When a fast electron crosses a thin metal foil, it can lose energy by setting the conduction electrons swinging together. In a free-electron gas this loss rises with the momentum $q$ handed over, as $\omega^2 \approx \omega_p^2 + \beta^2 q^2$ in atomic units, where $\omega_p$ is the plasma frequency. The coefficient $\beta^2$ measures how stiffly the gas resists being squeezed into layers. Bloch's hydrodynamics of the 1930s gave it one value, and the random-phase approximation of the 1950s gave another. The difference comes down to the shape of the occupied region of momentum space during the squeeze.

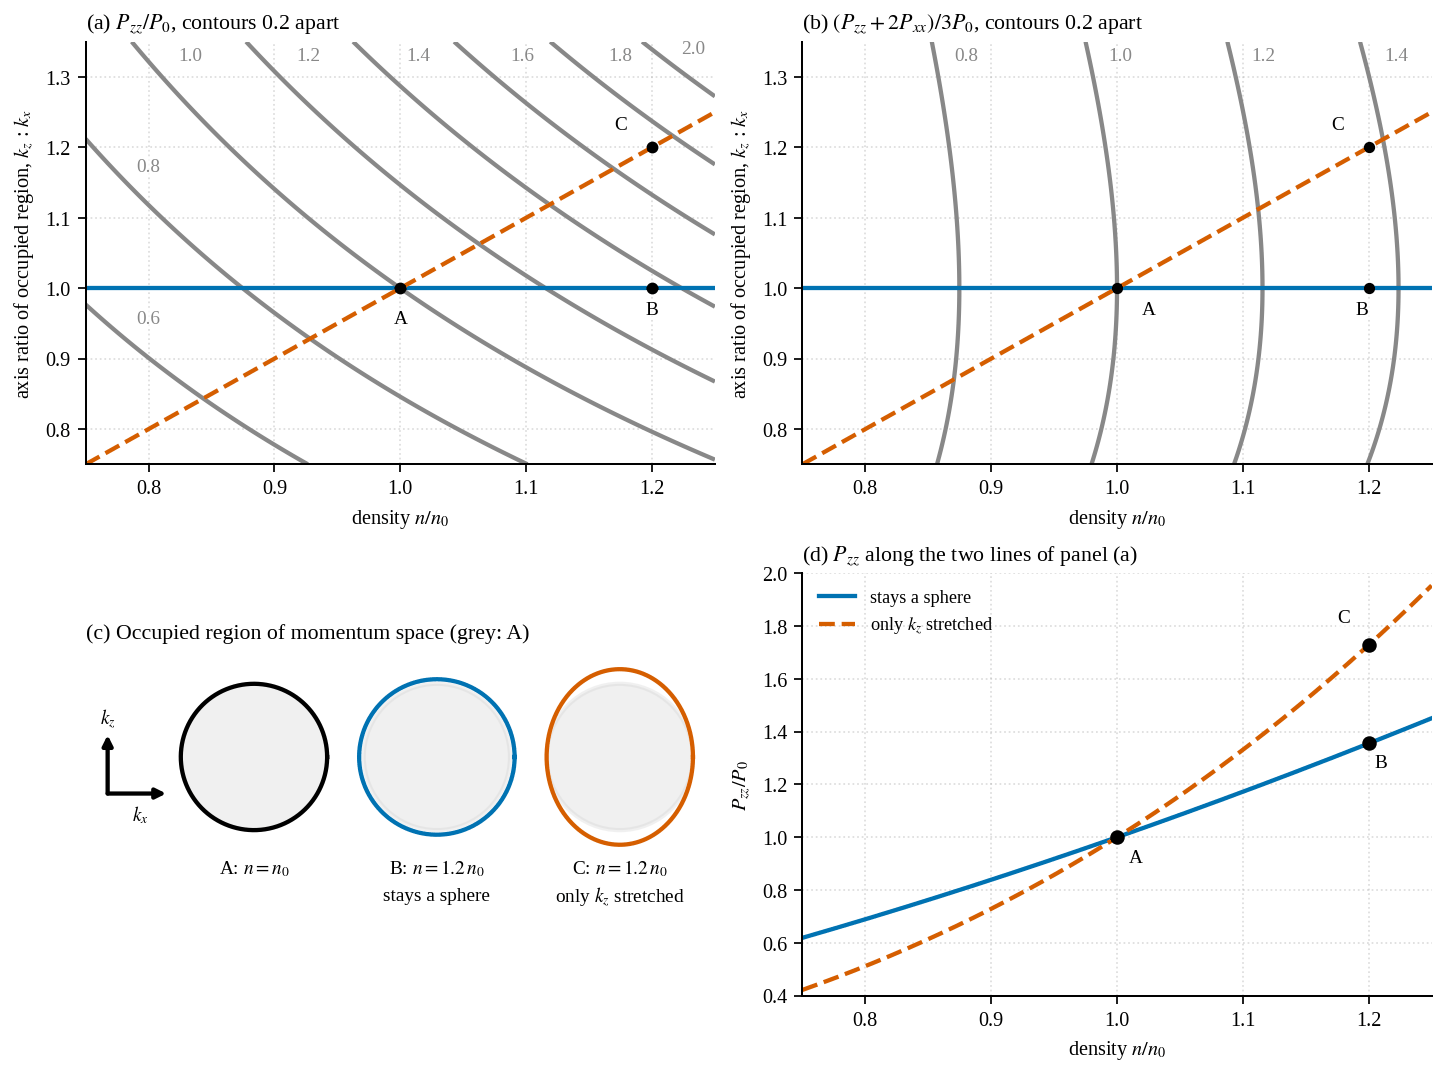

Panel (c) shows the two candidates for a cold gas squeezed along $z$ until its density has risen by a fifth. In B the occupied region has grown evenly. In C it has lengthened along $k_z$ alone, while its widths along $k_x$ and $k_y$ are unchanged. A plasmon of long wavelength produces C: an electron travels only a small part of a wavelength in one period, so squeezing a layer stretches the spread of $k_z$ in proportion, and nothing pushes on $k_x$ or $k_y$. To reach B, the electrons would need collisions frequent enough to restore the sphere within a period.

The layers push on each other through $P_{zz}$, the flow of $z$-momentum along $z$. Its stiffness can be measured on the map in panel (a). Along the blue line, where the region stays a sphere, the contours 0.8 and 1.2 are crossed about 0.24 apart in $n/n_0$. The slope near A is therefore about $0.4/0.24 \approx 1.7$, in agreement with the exact $5/3$. Now measure the distance between the same two contours along the dashed orange line, again in $n/n_0$, and divide 0.4 by it. The result should lie close to 3, the exact slope at A.

With $P_0 = n_0v_F^2/5$, where $v_F$ is the Fermi velocity, each slope becomes a $\beta^2$ after multiplication by $v_F^2/5$. The sphere gives Bloch's $v_F^2/3$, and the stretched region gives the $3v_F^2/5$ of the random-phase approximation.

Panel (b) shows why an ordinary scalar pressure misses this. It maps the average of the three normal stresses, and what matters is the direction in which the contour 1.0 passes through A. A small change of shape at fixed density moves the state along that contour, so the average does not respond to first order. In panel (a) the same small step cuts across the contours. The scalar pressure is thus right about the average, but the wave is driven by one component.

The bending of the contours in (b) carries information too. The average stress is two thirds of the kinetic energy density, so the bend to the left, both above and below the blue line, says that either distortion of the sphere costs energy at fixed density. That is the signature of a shear stiffness. A gas whose energy depends on density alone has none, and its contours in (b) would be straight and vertical. The cost is quadratic in the distortion, but a stress is the derivative of an energy with respect to strain, and so the effect on $P_{zz}$ is linear. This is how C can lie only slightly nearer than B to the contour 1.4 in panel (b), while the two points are far apart in panel (d).

The choice has consequences for anyone who works backwards from a dispersion curve. Suppose that a free-electron gas follows the $3/5$ law and its $\beta^2$ is interpreted with Bloch's $1/3$. The inferred $v_F^2$ is too large by a factor $9/5$, and $v_F$ itself by $\sqrt{1.8} \approx 1.34$. In a real metal, exchange, correlation and band structure, all left out here, also change the slope, so even the right shape does not turn a measured curve directly into a Fermi velocity.

The same choice arises in fluid models of the optical response of small metal structures, where $\beta$ has to be supplied. For fast, nearly collisionless motion the orange line is the appropriate one. For the screening of a static charge it is the blue line, because a gas at rest in a slowly varying static potential keeps a spherical occupied region at each place. The inverse square of the screening length is $\omega_p^2/\beta^2$, so carrying the plasmon value over to the static problem would reduce it to $5/9$ of its proper size. A fluid with a single constant $\beta$ has to be told which of the two experiments it is meant to describe.